# Counting the channelled ions

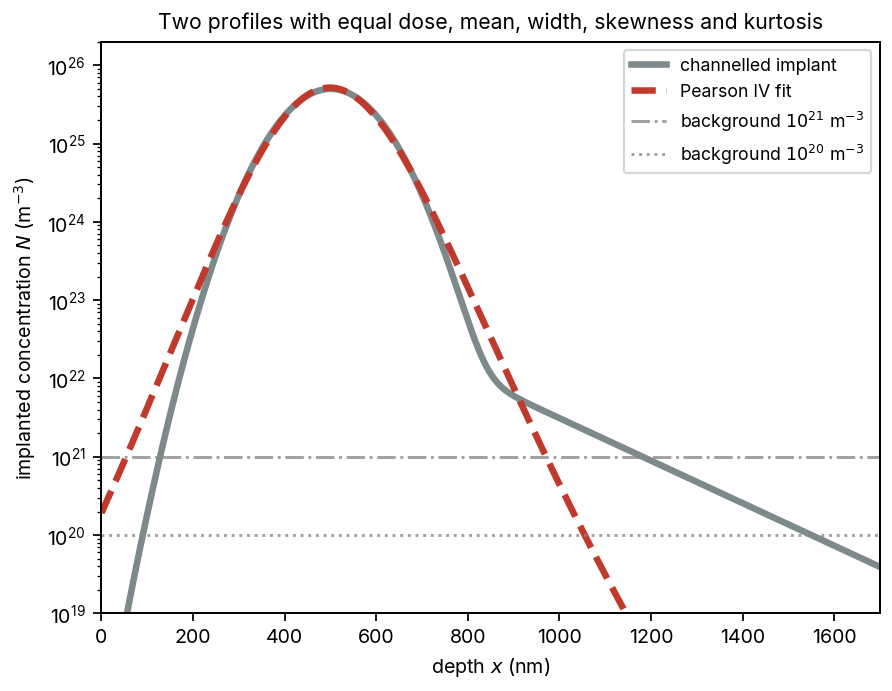

The grey curve is a model of dopant ions implanted in a crystal. Most stop in a Gaussian peak. A few, steered along open lattice channels, travel an extra, exponentially distributed depth. Real main peaks are generally skewed, so the numbers belong to this model.

**1. Over what depth does the grey tail fall by a factor of e?**

The two horizontal lines are one decade apart. Read the horizontal distance between their crossings with the tail and divide by $\ln 10 \approx 2.3$. The decay length is $L \approx 160$ nm.

**2. How many ions were implanted per square metre?**

A Gaussian of standard deviation $\sigma$ is $4.29\,\sigma$ wide at one tenth of its height. Measure the grey peak there, one decade below its top: the width gives $\sigma \approx 80$ nm. With a peak of $5\times10^{25}\ \mathrm{m^{-3}}$, the dose is

$$\sqrt{2\pi}\times 8\times10^{-8}\times 5\times10^{25} \approx 1.0\times10^{19}\ \mathrm{m^{-2}}.$$

**3. What fraction of them was channelled?**

Most of the channelled ions are hidden under the peak. Extend the straight tail back from the upper line to the peak's centre, about 680 nm. The concentration rises by $e^{680/160}\approx 70$, to $7\times10^{22}\ \mathrm{m^{-3}}$. An exponential starting there holds

$$7\times10^{22}\times1.6\times10^{-7}\approx1.1\times10^{16}\ \mathrm{m^{-2}},$$

about one ion in a thousand. The spread of starting depths raises the tail by $e^{\sigma^2/2L^2}\approx1.13$; dividing this out brings the estimate to $1.0\times10^{-3}$.

**4. How can the red curve match the mean and kurtosis without this tail?**

One ion in a thousand, carried 160 nm further on average, shifts the mean by only 0.16 nm. Kurtosis responds more strongly, since it weights distance from the mean by the fourth power. But it is a single total. Look at the flanks, where red runs above grey: many extra ions at moderate distances replace the contribution of a few very distant ones.